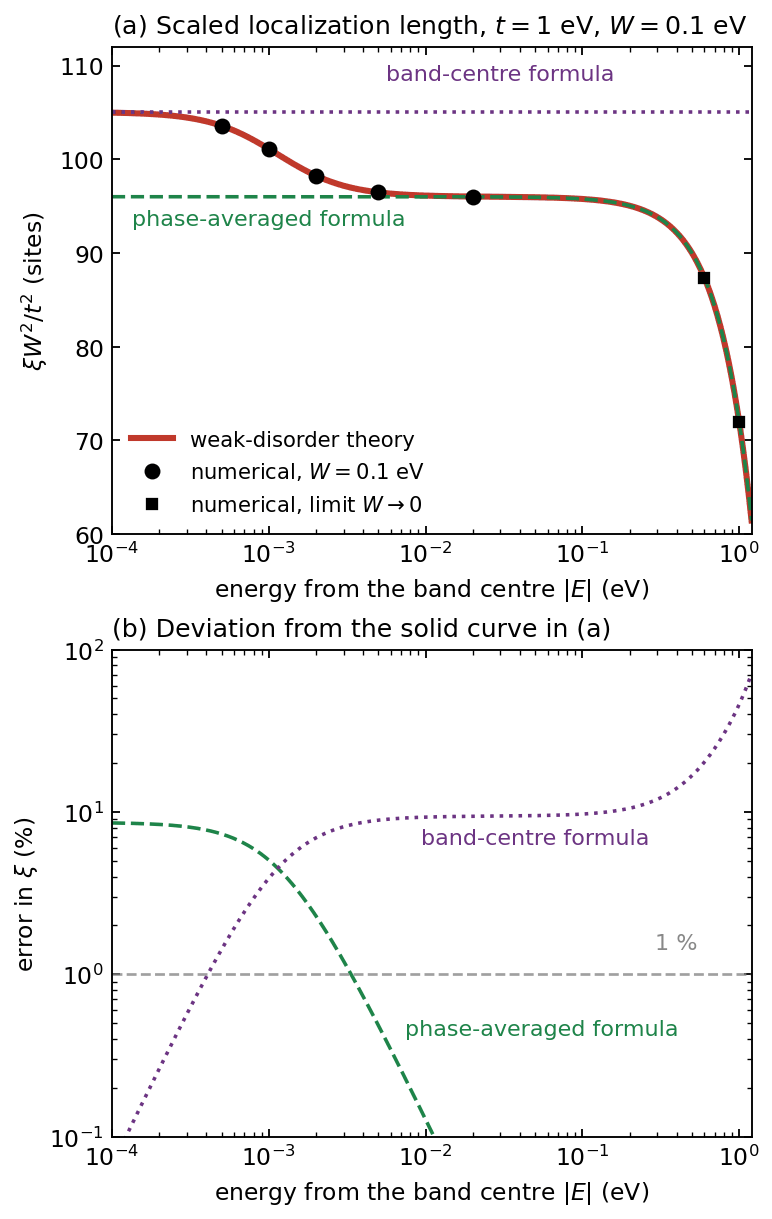

**The need.** You want to measure the disorder in a long model chain from the distance $\xi$ over which a wave's amplitude decays by a factor $e$. Neighbouring sites are coupled by $t = 1$ eV, and the site energies are random, spread uniformly over a width $W$. You know only that $W$ doesn't exceed 0.2 eV. Choose an operating energy $E$ at which one fixed conversion,

$$\xi = 96\,\frac{t^2}{W^2}\ \text{sites},$$

holds within 1%.

**The upper limit.** Follow the solid curve in panel (a) to the right along its plateau. The fall at the end comes from the clean band: the wave slows as $|E|$ grows, and $\xi$ shrinks by the factor $1 - E^2/4t^2$. A 1% loss is reached at $|E| = 0.2$ eV, whatever the weak disorder.

**The lower limit.** On the left the curve climbs towards the dotted line. At the band centre the clean wave advances by a quarter cycle per site, so its density pattern repeats every two sites. The disorder then favours patterns that grow slowly, which lengthens $\xi$. Moving away from the centre turns the phase at a rate proportional to $|E|$, while disorder scrambles it at a rate proportional to $W^2$. Their competition sets the width of the rise, so every energy on this shoulder scales as $W^2$.

In panel (b), find where the green dashed curve crosses the 1% line. That is the limit for $W = 0.1$ eV. For your worst case, $W = 0.2$ eV, multiply the reading by $2^2 = 4$. You should land slightly above 0.01 eV.

**The choice: $|E| = 0.05$ eV.** This is near the middle of the allowed window on the logarithmic axis, with a factor of nearly 4 to spare below and exactly 4 above.

Now check the error at the chosen point:

- **Band-centre effect:** $W = 0.2$ eV at 0.05 eV corresponds to $W = 0.1$ eV at $0.05/4 = 0.0125$ eV. There the green curve has already left panel (b) through its floor, so the error is below 0.1%.
- **Band curvature:** $0.05^2/4 = 0.0006$, or 0.06%.

Even added together, they stay below 0.2%, at least five times smaller than the allowance. A smaller $W$ only improves the first figure.

**The scale of the effects.** Compare the plateau with the square at 0.6 eV: the drop is about 9%, almost the same size as the rise at the centre. Yet for $W = 0.1$ eV, that rise is mostly gone within a few meV. Near the centre, a millielectronvolt can matter as much as several tenths of an electronvolt do further out; between the two lies a broad range where neither matters.